# Why do the Pekar and Marcus partitions give the same non-equilibrium free energy when their slow charges differ?

## Question

A solute sits in a cavity in a dielectric with static relative permittivity $\varepsilon_s$ and optical relative permittivity $\varepsilon_\infty$. In its initial state it induces the equilibrium surface charge $q_0=q(\varepsilon_s)$. For a vertical process I have two prescriptions for the part of this charge that stays frozen:

$$q_{\rm or}=\frac{\varepsilon_s-\varepsilon_\infty}{\varepsilon_s-1}\,q_0\quad\text{(Marcus)},\qquad q_{\rm in}=q(\varepsilon_s)-q(\varepsilon_\infty)\quad\text{(Pekar)}.$$

For a charge at the centre of a sphere they differ by a factor $\varepsilon_\infty$. How can both describe the same frozen solvent? Do they give the same reaction field and free energy for a cavity of any shape, and what does the fast–slow coupling term in the Marcus free energy do? I would like to see a derivation, with numbers for the vertical ionisation of the Fe²⁺ aqua ion to Fe³⁺.

## Answer

The Marcus charge belongs to the orientational polarisation alone. The Pekar charge is that same charge plus the electronic polarisation which it induces. Since the orientational charge is frozen, this induced part is constant too, and it can be counted with either the fast or the slow charge. Moving it from one to the other leaves the total charge unchanged, and the coupling term compensates for the move in the free energy. Both statements follow from one free-energy functional.

### 1. Premises

I use SI units, with $\varepsilon_0$ the vacuum permittivity, and attach the names Marcus and Pekar as the question does.

1. The solute occupies a fixed, bounded cavity with a smooth surface $\Gamma$ and relative permittivity 1. The unit normal $\mathbf n$ points from the cavity into the solvent. Potentials vanish at infinity.
2. The solute charge density $\rho$, nuclei and electrons together, lies inside the cavity. For a quantum solute, $\rho$ is the expectation value of the charge density, and the solvent responds to this mean.
3. The solvent fills the remaining space. It is homogeneous, isotropic, linear and local, and contains no free charge. It carries an electronic polarisation $\mathbf P_{\rm e}$ and an orientational polarisation $\mathbf P_{\rm or}$, with positive susceptibilities
$$\chi_{\rm e}=\varepsilon_\infty-1,\qquad \chi_{\rm or}=\varepsilon_s-\varepsilon_\infty,\qquad \chi_s=\chi_{\rm e}+\chi_{\rm or}=\varepsilon_s-1 .$$
4. The solvent starts in equilibrium with $\rho_0$. In the vertical change $\rho_0\to\rho_1$, $\mathbf P_{\rm or}$ keeps its initial value, while $\mathbf P_{\rm e}$ reaches its new equilibrium.
5. At fixed temperature, the solvation free energy relative to the unpolarised solvent is

$$G=\int\rho\,\phi_P\,dV+\frac{\varepsilon_0}{2}\int|\nabla\phi_P|^2dV+\int_{\rm out}\left(\frac{P_{\rm e}^2}{2\varepsilon_0\chi_{\rm e}}+\frac{P_{\rm or}^2}{2\varepsilon_0\chi_{\rm or}}\right)dV. \tag{1}$$

Here $\phi_P$ is the potential of the bound charge of $\mathbf P_{\rm e}+\mathbf P_{\rm or}$, and "out" denotes the solvent region. The three terms are the solute–solvent interaction, the Coulomb energy of the bound charge, and the local cost of polarising the medium.

### 2. Reduction to surface charges

Let $\phi$ be the total potential and $\mathbf E=-\nabla\phi$. A variation $\delta\mathbf P$ of either polarisation changes the first two terms of (1) by $-\int\mathbf E\cdot\delta\mathbf P\,dV$. A component that is free to relax therefore satisfies $\mathbf P_k=\varepsilon_0\chi_k\mathbf E$, where $k$ stands for e or or. This stationary point is the minimum, because (1) is a strictly convex quadratic functional.

In full equilibrium, Gauss's law in the solvent reads $\varepsilon_s\nabla\cdot\mathbf E=0$. Hence $\phi$ is harmonic there and both polarisations are free of divergence. After the vertical change the frozen $\mathbf P_{\rm or}$ is still free of divergence, so Gauss's law gives $\varepsilon_\infty\nabla\cdot\mathbf E=0$, and $\phi$ is again harmonic.

In both states, each polarisation thus has the form $\mathbf P_k=\varepsilon_0\nabla\psi_k$ with $\psi_k$ harmonic outside the cavity. Its bound charge lies on $\Gamma$, with density

$$\sigma_k=-\mathbf P_k\cdot\mathbf n=-\varepsilon_0\,\partial_n\psi_k .$$

The charges $q$ of the question are the surface integrals of such densities.

Write $\langle f,g\rangle=\oint_\Gamma fg\,d^2s$, and let $v$ be the vacuum potential of the solute on $\Gamma$. By the symmetry of the Coulomb kernel, the interaction of $\rho$ with a surface charge $\sigma$ is $\langle v,\sigma\rangle$. Two linear operators express the remaining terms of (1).

**The Coulomb operator $S$** gives the potential of a surface charge on the surface:

$$(S\sigma)(\mathbf s)=\oint_\Gamma\frac{\sigma(\mathbf s')\,d^2s'}{4\pi\varepsilon_0|\mathbf s-\mathbf s'|}.$$

It is symmetric because its kernel is. It is positive because $\tfrac12\langle\sigma,S\sigma\rangle$ is the field energy of $\sigma$.

**The operator $A$** gives the surface value $A\sigma=\psi|_\Gamma$ of the exterior harmonic function with $-\varepsilon_0\partial_n\psi=\sigma$. This exterior Neumann problem has a unique solution that vanishes at infinity. For two such functions, Green's first identity gives

$$\varepsilon_0\int_{\rm out}\nabla\psi\cdot\nabla\psi'\,dV=-\varepsilon_0\oint_\Gamma\psi\,\partial_n\psi'\,d^2s=\langle A\sigma,\sigma'\rangle ,$$

where the minus sign arises because the outward normal of the solvent region is $-\mathbf n$. The left side shows that $A$ is symmetric and positive. It also gives $\int_{\rm out}P_k^2\,dV=\varepsilon_0\langle\sigma_k,A\sigma_k\rangle$.

With $\sigma=\sigma_{\rm e}+\sigma_{\rm or}$, equation (1) becomes

$$G=\langle v,\sigma\rangle+\tfrac12\langle\sigma,S\sigma\rangle+\frac{\langle\sigma_{\rm e},A\sigma_{\rm e}\rangle}{2\chi_{\rm e}}+\frac{\langle\sigma_{\rm or},A\sigma_{\rm or}\rangle}{2\chi_{\rm or}}. \tag{2}$$

### 3. The initial equilibrium

Let $v_0$ and $v_1$ be the surface potentials of $\rho_0$ and $\rho_1$, and let $\Delta v=v_1-v_0$. Set $v=v_0$ in (2) and minimise with respect to both charges. With $\sigma_0=\sigma_{\rm e0}+\sigma_{\rm or}$, the conditions are

$$\frac{A\sigma_{\rm e0}}{\chi_{\rm e}}=-(v_0+S\sigma_0),\qquad \frac{A\sigma_{\rm or}}{\chi_{\rm or}}=-(v_0+S\sigma_0). \tag{3}$$

Multiplying each by its susceptibility and adding gives $A\sigma_0=-\chi_s(v_0+S\sigma_0)$. Define the response operator of a dielectric of permittivity $\varepsilon$,

$$R(\varepsilon)=-\left(S+\frac{A}{\varepsilon-1}\right)^{-1}, \tag{4}$$

and abbreviate $R_s=R(\varepsilon_s)$ and $R_\infty=R(\varepsilon_\infty)$. The bracket is symmetric and positive, so $R$ is symmetric and negative. The equilibrium charge and free energy are

$$\sigma_0=R_sv_0,\qquad G_0=\tfrac12\langle v_0,\sigma_0\rangle . \tag{5}$$

The second equation follows because, by (3), the last two terms of (2) add up to $-\tfrac12\langle\sigma_0,v_0+S\sigma_0\rangle$.

### 4. The Marcus partition

The two equations (3) have the same right side and $A$ is invertible. The two charges are therefore in the ratio of their susceptibilities at every point of $\Gamma$:

$$\sigma_{\rm or}=\frac{\chi_{\rm or}}{\chi_s}\,\sigma_0=\frac{\varepsilon_s-\varepsilon_\infty}{\varepsilon_s-1}\,\sigma_0 . \tag{6}$$

This is the first prescription of the question.

Now set $v=v_1$, hold $\sigma_{\rm or}$ fixed, and minimise (2) with respect to the electronic charge. The condition is $(S+A/\chi_{\rm e})\sigma_{\rm e1}=-(v_1+S\sigma_{\rm or})$. The first equation of (3) has the same form with $v_0$, so

$$\sigma_{\rm e1}=R_\infty(v_1+S\sigma_{\rm or}),\qquad \sigma_{\rm e0}=R_\infty(v_0+S\sigma_{\rm or}). \tag{7}$$

The electronic polarisation responds to the solute and to the orientational charge together.

For the free energy, collect the terms of (2) that contain $\sigma_{\rm e1}$ and use the minimum condition:

$$\langle\sigma_{\rm e1},v_1+S\sigma_{\rm or}\rangle+\tfrac12\langle\sigma_{\rm e1},(S+A/\chi_{\rm e})\sigma_{\rm e1}\rangle=\tfrac12\langle\sigma_{\rm e1},v_1+S\sigma_{\rm or}\rangle .$$

The remaining terms are

$$\langle v_1,\sigma_{\rm or}\rangle+\tfrac12\langle\sigma_{\rm or},S\sigma_{\rm or}\rangle+\frac{\langle\sigma_{\rm or},A\sigma_{\rm or}\rangle}{2\chi_{\rm or}} .$$

Since $\sigma_{\rm or}$ is frozen, the second equation of (3) still holds for it. It turns the last term into $-\tfrac12\langle\sigma_{\rm or},v_0+S\sigma_{\rm e0}+S\sigma_{\rm or}\rangle$, and the Coulomb self-energy of $\sigma_{\rm or}$ cancels. Adding the two groups gives

$$G_{\rm M}=\tfrac12\langle v_1,\sigma_{\rm e1}\rangle+\langle v_1,\sigma_{\rm or}\rangle-\tfrac12\langle v_0,\sigma_{\rm or}\rangle+W, \tag{8}$$

$$W=\tfrac12\langle\sigma_{\rm e1}-\sigma_{\rm e0},S\sigma_{\rm or}\rangle . \tag{9}$$

The fast–slow coupling term $W$ is half the Coulomb interaction between the frozen charge and the change in the electronic charge.

### 5. The Pekar partition

Pekar's dynamic charge is the response of a medium of permittivity $\varepsilon_\infty$ to the solute alone. The inertial charge is what remains of the initial equilibrium charge after that response is subtracted:

$$\sigma_{\rm dyn}=R_\infty v_1,\qquad \sigma_{\rm in}=(R_s-R_\infty)v_0 . \tag{10}$$

The free energy of this scheme follows from the reversible work of changing the solute at fixed $\sigma_{\rm in}$. Take the path $v_t=v_0+t\,\Delta v$ with $0\le t\le1$. Along it the surface charge is $\sigma_{\rm in}+R_\infty v_t$, and a step $dt$ requires the work $\langle\Delta v,\sigma_{\rm in}+R_\infty v_t\rangle\,dt$ against its potential. Integrating, with the symmetry of $R_\infty$,

$$G_{\rm P}=G_0+\langle\Delta v,\sigma_{\rm in}\rangle+\tfrac12\langle v_1,R_\infty v_1\rangle-\tfrac12\langle v_0,R_\infty v_0\rangle .$$

By (5) and (10), $G_0=\tfrac12\langle v_0,\sigma_{\rm in}\rangle+\tfrac12\langle v_0,R_\infty v_0\rangle$. Hence

$$G_{\rm P}=\tfrac12\langle v_1,\sigma_{\rm dyn}\rangle+\langle v_1,\sigma_{\rm in}\rangle-\tfrac12\langle v_0,\sigma_{\rm in}\rangle . \tag{11}$$

This has the form of the first three terms of (8), with no coupling term.

### 6. The reaction fields are equal

Define the electronic charge induced by the orientational charge,

$$\sigma_{\rm scr}=R_\infty S\sigma_{\rm or}.$$

The first equation of (7) says that $\sigma_{\rm e1}=\sigma_{\rm dyn}+\sigma_{\rm scr}$. The second gives $\sigma_0=\sigma_{\rm or}+R_\infty v_0+\sigma_{\rm scr}$, whereas (10) gives $\sigma_0=\sigma_{\rm in}+R_\infty v_0$. Comparing these, we obtain the relation between the partitions:

$$\sigma_{\rm e1}=\sigma_{\rm dyn}+\sigma_{\rm scr},\qquad \sigma_{\rm or}=\sigma_{\rm in}-\sigma_{\rm scr}. \tag{12}$$

Both $R_\infty$ and $S$ are invertible, so the two slow densities differ whenever $\sigma_{\rm or}\neq0$. In the sum, however, $\sigma_{\rm scr}$ cancels:

$$\boxed{\;\sigma_1\equiv\sigma_{\rm e1}+\sigma_{\rm or}=\sigma_{\rm dyn}+\sigma_{\rm in}=R_sv_0+R_\infty\Delta v\;} \tag{13}$$

The reaction potential is the Coulomb potential of $\sigma_1$. It is therefore the same in both partitions at every point, and so is the reaction field.

### 7. The free energies are equal

Insert (12) into the first three terms of (8). They become

$$G_{\rm P}+\tfrac12\langle v_1,\sigma_{\rm scr}\rangle-\langle v_1,\sigma_{\rm scr}\rangle+\tfrac12\langle v_0,\sigma_{\rm scr}\rangle=G_{\rm P}-\tfrac12\langle\Delta v,\sigma_{\rm scr}\rangle .$$

By (7), $\sigma_{\rm e1}-\sigma_{\rm e0}=R_\infty\Delta v$. The symmetry of $R_\infty$ then turns (9) into

$$W=\tfrac12\langle R_\infty\Delta v,S\sigma_{\rm or}\rangle=\tfrac12\langle\Delta v,\sigma_{\rm scr}\rangle .$$

The two contributions cancel, so

$$\boxed{\;G_{\rm M}=G_{\rm P}\equiv G_1\;} \tag{14}$$

for any cavity and any pair of solute densities that satisfy premises 1–5. Omitting $W$ from (8) gives $G_1-W$ instead.

Substituting (10) in (11) and completing the square gives a form that refers to neither partition:

$$G_1=G_1^{\rm eq}+\lambda,\qquad G_1^{\rm eq}=\tfrac12\langle v_1,R_sv_1\rangle,\qquad \lambda=\tfrac12\langle\Delta v,(R_\infty-R_s)\Delta v\rangle . \tag{15}$$

Here $G_1^{\rm eq}$ is the minimum of (2) over both charges for the density $\rho_1$, while $G_1$ is the minimum with one charge held fixed. The solvent reorganisation energy $\lambda$ thus cannot be negative.

For a quantum solute with vacuum Hamiltonian $H_0$, the final state $\Psi$ makes $\langle\Psi|H_0|\Psi\rangle+G_1$ stationary at fixed norm, with $v_1$ calculated from $\Psi$. Equation (14) holds for every $v_1$. The two partitions therefore define the same functional of $\Psi$, with the same self-consistent states and energies. Varying (11) gives $\delta G_1=\langle\delta v_1,\sigma_1\rangle$, so the potential added to $H_0$ is that of the total charge (13). Without $W$, the variation of (8) would contain $\sigma_1-\tfrac12\sigma_{\rm scr}$, and the energy would be inconsistent with the reaction field.

### 8. A spherical cavity

Take a cavity of radius $a$ containing a spherically symmetric solute of charge $ze$, where $e$ is the elementary charge. Then $v=ze/(4\pi\varepsilon_0a)$, and all surface densities are uniform.

A uniform density of total charge $q$ has the exterior potential $q/(4\pi\varepsilon_0r)$. This function also solves the Neumann problem that defines $A$, so $S\sigma=A\sigma=q/(4\pi\varepsilon_0a)$. Equation (4) reduces to $q(\varepsilon)=-(1-1/\varepsilon)ze$. For a change $z_0\to z_1$, equations (6), (7) and (10) give

$$q_{\rm or}=-\left(1-\frac{\varepsilon_\infty}{\varepsilon_s}\right)z_0e,\qquad q_{\rm e1}=-\left(1-\frac1{\varepsilon_\infty}\right)(z_1e+q_{\rm or}),$$

$$q_{\rm in}=-\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)z_0e,\qquad q_{\rm dyn}=-\left(1-\frac1{\varepsilon_\infty}\right)z_1e .$$

Thus $q_{\rm in}=q_{\rm or}/\varepsilon_\infty$. The factor noticed in the question is the screening of the orientational charge by the electronic polarisation.

With $E_a=e^2/(4\pi\varepsilon_0a)$ and $\Delta z=z_1-z_0$, the equilibrium free energy of charge $ze$ is $-\tfrac12E_a(1-1/\varepsilon_s)z^2$, and (15) and (9) become

$$\lambda=\frac{E_a}{2}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)\Delta z^2,\qquad W=\frac{E_a}{2}\left(1-\frac1{\varepsilon_\infty}\right)\left(1-\frac{\varepsilon_\infty}{\varepsilon_s}\right)z_0\,\Delta z .$$

For $\Delta z\neq0$ their ratio is

$$\frac W\lambda=(\varepsilon_\infty-1)\frac{z_0}{\Delta z}. \tag{16}$$

### 9. Vertical ionisation of the Fe²⁺ aqua ion

Model the ion and its first shell of water molecules, with nuclei fixed, as a spherically symmetric charge with $z_0=2$ and $z_1=3$. Take an assumed cavity radius of 3.5 Å and a model solvent with assumed permittivities $\varepsilon_s$ = 80 and $\varepsilon_\infty$ = 1.8. The results below are those of this model.

The energy scale is $E_a$ = 4.114 eV. Before ionisation the surface charge is $q_0$ = -1.975 $e$ and the solvation free energy is $G_0$ = -8.13 eV. Immediately after ionisation, the two partitions give the following values, each rounded separately.

| Quantity | Marcus | Pekar |
|---|---|---|
| Slow charge ($e$) | -1.955 | -1.086 |
| Fast charge ($e$) | -0.464 | -1.333 |
| **Total charge** ($e$) | -2.419 | -2.419 |
| Reaction potential in the cavity (V) | -9.95 | -9.95 |
| $\tfrac12\langle v_1,\sigma_{\rm fast}\rangle$ (eV) | -2.87 | -8.23 |
| $\langle v_1,\sigma_{\rm slow}\rangle$ (eV) | -24.13 | -13.41 |
| $-\tfrac12\langle v_0,\sigma_{\rm slow}\rangle$ (eV) | 8.04 | 4.47 |
| Coupling term $W$ (eV) | 1.79 | none |
| **Free energy** $G_1$ (eV) | -17.17 | -17.17 |

The partitions differ by the transfer of $q_{\rm scr}$ = 0.869 $e$ between the slow and fast charges, and they agree in the total charge, the reaction potential and the free energy.

The reaction potential is constant inside the cavity, so it does not distort the solute. The continuum therefore changes the vertical ionisation energy of the complex by $G_1-G_0$ = -9.04 eV in either partition. Relaxation of the orientational polarisation around Fe³⁺ then lowers the free energy by $\lambda$ = 1.12 eV, to $G_1^{\rm eq}$ = -18.28 eV.

Using the Marcus charges without the coupling term would make the ionisation energy too small by 1.79 eV. By (16) this error is 1.6 times $\lambda$. It would put the frozen state at -18.95 eV, which is 0.67 eV below the equilibrium minimum, in contradiction with $\lambda\ge0$.

For which solvents does omitting $W$ lead to this contradiction? The plot shows the free energy after ionisation against $\varepsilon_\infty$, at fixed $\varepsilon_s$ = 80 and $a$ = 3.5 Å: the common result $G_{\rm M}=G_{\rm P}$ stays above $G_1^{\rm eq}$ by $\lambda$ throughout. Without the coupling term, the Marcus value falls below $G_1^{\rm eq}$ once $\varepsilon_\infty$ exceeds $1+\Delta z/z_0$ = 1.5, where $W=\lambda$ by (16), and the model solvent with $\varepsilon_\infty$ = 1.8 lies beyond this crossing.

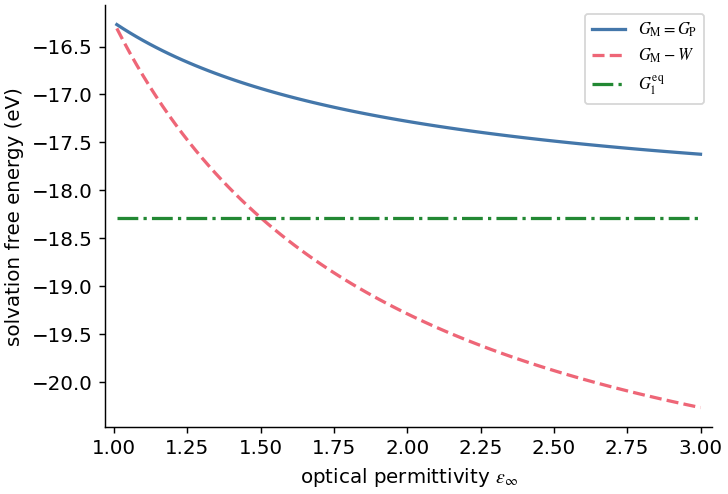

